# How two equal-density points in a metal line respond: the vdW-DF kernel at work

**Question.** Two points lie in the interior of a metal interconnect line, where the electron density is the same. Their contribution to the nonlocal correlation energy is attractive. What happens to its sign and size when

1. the points move apart by a factor 1.1,
2. the response wavevector $q_0$ rises by the same factor at both points, at unchanged density,
3. $q_0$ rises by that factor at one point alone,
4. the electron density rises by a factor 1.2 at both points,
5. the separation is halved,
6. the separation shrinks to 0.3 Å?

## Model and conventions

Atomic units are used in the formulas: $\hbar=m=e=4\pi\varepsilon_0=1$, with energies in hartree. Sums over wavevectors mean $\sum_{\mathbf q}\to\int d^3q/(2\pi)^3$.

The line interior is a model uniform electron gas of assumed density 6 × 10²² cm⁻³. Its response wavevector is $q_0=\lambda k_F$, with $k_F=(3\pi^2n)^{1/3}$ and an assumed $\lambda=$ 1.2. In the van der Waals density functional (vdW-DF), $\lambda$ is the ratio of a semilocal exchange-correlation energy per electron to the local exchange energy per electron. The model holds $\lambda$ constant when the density changes; changes 2 and 3 vary $\lambda$ itself. The starting separation is $R=$ 8 Å.

The quantity followed is $P=n\,\phi\,n'$, defined by

$$E_c^{nl}=\frac12\int d^3r\int d^3r'\,n(\mathbf r)\,\phi(d,d')\,n(\mathbf r'),\qquad d=q_0(\mathbf r)R,\quad d'=q_0(\mathbf r')R,$$

where $R=|\mathbf r-\mathbf r'|$. Each unordered pair of volume elements contributes $P\,d^3r\,d^3r'$, since the double integral counts it twice.

## From the plasmon pole to the kernel

### The response function

The premise is the second-order expression at imaginary frequency $\omega=iu$,

$$E_c^{nl}=\int_0^\infty\frac{du}{4\pi}\sum_{\mathbf q,\mathbf q'}\left[1-(\hat{\mathbf q}\cdot\hat{\mathbf q}')^2\right]S_{\mathbf q\mathbf q'}S_{\mathbf q'\mathbf q}.$$

The plasmon-pole model first sets

$$\tilde S_{\mathbf q\mathbf q'}=\int d^3r\,e^{-i(\mathbf q-\mathbf q')\cdot\mathbf r}\frac{4\pi n(\mathbf r)}{[\omega+\omega_q(\mathbf r)][\omega_{q'}(\mathbf r)-\omega]}$$

and then symmetrises it:

$$S_{\mathbf q\mathbf q'}=\tfrac12\left(\tilde S_{\mathbf q\mathbf q'}+\tilde S_{-\mathbf q',-\mathbf q}\right).$$

The second step enforces the time-reversal condition $S_{\mathbf q\mathbf q'}=S_{-\mathbf q',-\mathbf q}$. The local frequency is

$$\omega_q=\frac{q^2}{2h(q/q_0)},\qquad h(y)=1-e^{-\gamma y^2},\qquad \gamma=\frac{4\pi}{9}.$$

It tends to $q^2/2$ at large $q$ and to $\Omega=q_0^2/(2\gamma)$ at small $q$.

At $\omega=iu$ the two terms combine into

$$S_{\mathbf q\mathbf q'}=\int d^3r\,e^{-i(\mathbf q-\mathbf q')\cdot\mathbf r}\,4\pi n\,\frac{\omega_q\omega_{q'}+u^2}{(\omega_q^2+u^2)(\omega_{q'}^2+u^2)}.$$

For large $u$ the integrand approaches $4\pi n/u^2$ times the phase factor, as the f-sum rule requires.

### The frequency integral

Let $w,x$ be the frequencies at $\mathbf r$ for $q,q'$, and $y,z$ those at $\mathbf r'$. Since

$$\frac{wx+u^2}{(w^2+u^2)(x^2+u^2)}=\frac{1}{w+x}\left[\frac{w}{w^2+u^2}+\frac{x}{x^2+u^2}\right],$$

the product for the two points reduces to four integrals of the type $\int_0^\infty du\,wy/[(w^2+u^2)(y^2+u^2)]=\pi/[2(w+y)]$. Their sum is $\pi T$, with

$$T=\frac12\left[\frac1{w+x}+\frac1{y+z}\right]\left[\frac1{(w+y)(x+z)}+\frac1{(w+z)(y+x)}\right].$$

### The angular integral

Set $a=qR$ and $b=q'R$. Averaging $1-(\hat{\mathbf q}\cdot\hat{\mathbf q}')^2$ with the two plane waves over both directions gives

$$W(a,b)=\frac23\left[j_0(a)j_0(b)-j_2(a)j_2(b)\right],$$

where $j_l$ are spherical Bessel functions. This follows from $1-\cos^2\theta=\frac23(P_0-P_2)$ and the plane-wave expansion.

### The closed form

The scaled frequencies are $\nu(a)=a^2/[2h(a/d)]$ at one point and $\nu'(a)=a^2/[2h(a/d')]$ at the other. The powers of $R$ cancel between the wavevector volumes and $T$. Collecting the factors of $\pi$ gives

$$\boxed{\phi(d,d')=\frac{2}{\pi^2}\int_0^\infty\!\!da\int_0^\infty\!\!db\;a^2b^2\,W(a,b)\,T\big(\nu(a),\nu(b),\nu'(a),\nu'(b)\big)}$$

At equal points, $y=w$ and $z=x$, so

$$T=\frac1{w+x}\left[\frac1{4wx}+\frac1{(w+x)^2}\right].$$

## Prediction by reasoning

### Large separation: two oscillators

For large $d,d'$ the frequencies vary slowly with $a$ and $b$. The leading term uses their small-argument values, $\nu\to A=d^2/(2\gamma)$ and $\nu'\to B=d'^2/(2\gamma)$. Then $T\to1/[2AB(A+B)]$.

The remaining integrals are taken with a convergence factor that is removed at the end: $\int a^2j_0\,da=0$ and $\int a^2j_2\,da=3\pi/2$. Hence

$$\phi\to-3T=-\frac{12\gamma^3}{d^2d'^2(d^2+d'^2)},\qquad P\to-\frac{3}{2R^6}\,\frac{nn'}{\Omega\Omega'(\Omega+\Omega')}.$$

This is London's attraction between oscillators with polarisability densities $n/(\Omega^2+u^2)$ and $n'/(\Omega'^2+u^2)$. A larger $q_0$ means a stiffer oscillator, and stiff oscillators attract weakly. The first five predictions follow:

1. **Points farther apart.** $P\propto R^{-6}$. The attraction weakens and keeps its sign.
2. **Larger $q_0$ at both points.** At fixed density, $R$ and $q_0$ enter through the product $q_0R$. The effect equals that of change 1.
3. **Larger $q_0$ at one point.** With $f$ the factor of increase, $P$ changes by $2/[f^2(1+f^2)]$. The logarithmic slope at $f=1$ is $-3$, half the slope for both points.
4. **Higher density at both points.** More electrons raise $nn'$ as $n^2$. They also stiffen the response: $\Omega\propto n^{2/3}$, so $\Omega^3\propto n^2$. The two effects cancel and $P$ stays the same.
5. **Separation halved.** The far law predicts an attraction $2^6=64$ times as large.

### Small separation: the sign turns

For $d=d'\to0$, consider the range $d\ll a,b\ll1$. There $W\to2/3$, $h\to1$ and $\nu(a)\to a^2/2$. In polar coordinates $a=\rho\cos\theta$, $b=\rho\sin\theta$, the integrand becomes

$$a^2b^2T\,da\,db\to2\left(1+4\sin^2\theta\cos^2\theta\right)d\theta\,\frac{d\rho}{\rho}.$$

The angular integral is $3\pi/2$, so $\phi$ grows as $(2/\pi)\ln(1/d)$. This is positive. Prediction 6 is therefore a change from attraction to repulsion once the points are close enough; the calculation decides whether 0.3 Å suffices.

## Prediction by calculation

The starting value is $d=d'=$ 11.6. The factor $T$ is written as its frequency integral, in which each term is a product of a function of $a$ and a function of $b$. The kernel is then summed on a uniform grid in $a$ and $b$, with a smooth cutoff at large arguments, and on a logarithmic grid in $u$. This gives $\phi=$ −0.180 meV, the starting value of $P$ divided by $n^2$.

The table lists the new $P$ divided by its starting value. A ratio below one means weaker attraction; a negative ratio means repulsion.

| Change | New $d$ | New $d'$ | Ratio, far law | Ratio, full kernel |
|---|---:|---:|---:|---:|
| 1. $R$ raised to 8.80 Å | 12.8 | 12.8 | 0.564 | 0.565 |
| 2. $q_0$ times 1.1 at both points | 12.8 | 12.8 | 0.564 | 0.565 |
| 3. $q_0$ times 1.1 at one point | 11.6 | 12.8 | 0.748 | 0.748 |
| 4. $n$ times 1.2 at both points | 12.4 | 12.4 | 1 | 1.00 |
| 5. $R$ halved | 5.81 | 5.81 | 64 | 63.5 |
| 6. $R$ reduced to 0.3 Å | 0.436 | 0.436 | 3.60 × 10⁸ | −6.72 × 10⁴ |

For changes 1 to 4 the full kernel confirms the reasoning to within 1 percent. Change 4 illustrates the difference between the kernel and the pair contribution: $\phi$ itself falls to 0.695 of its starting value, while the factor $n^2$ restores $P$.

Raising $q_0$ at both points weakens the attraction more than raising it at one point, whereas raising the density at both points leaves the far-law attraction unchanged. The plot shows $P$ divided by its starting value against the factor of increase, at a fixed separation of 8 Å; the density is fixed for the two $q_0$ curves, and $\lambda$ is fixed for the density line. The full-kernel values, at a factor 1.1 for $q_0$ and 1.2 for the density, lie close to the far law.

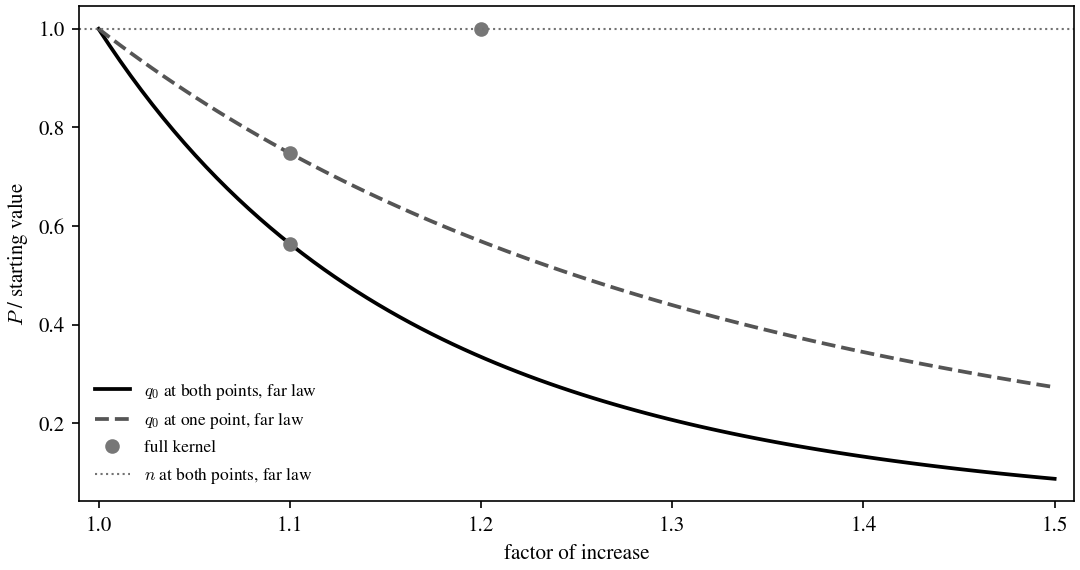

For change 6 the far law keeps the attractive sign. The full kernel gives $\phi=$ 12.1 eV, which is positive, so this separation lies in the repulsive range.

## From one pair to the whole interior

The response of one pair must not be read as the response of the total energy. In an infinite uniform gas, $S_{\mathbf q\mathbf q'}$ vanishes unless $\mathbf q=\mathbf q'$. The factor $1-(\hat{\mathbf q}\cdot\hat{\mathbf q}')^2$ is then zero, and so is $E_c^{nl}$. For the kernel this means

$$\int_0^\infty 4\pi R^2\,\phi(q_0R,q_0R)\,dR=0.$$

The repulsion at short separations balances the attraction at long ones. Raising the density uniformly throughout this model interior therefore leaves $E_c^{nl}$ at zero, even though individual pair contributions can change.

The response rules are thus:

- At large, equal $d$ and fixed density, $P$ varies as $(q_0R)^{-6}$.
- At large, equal $d$ and fixed $\lambda$ and $R$, a common density change leaves $P$ unchanged.
- At sufficiently small, equal $d$, the pair contribution is repulsive.
- Summed over all separations in a uniform gas, the pair contributions cancel.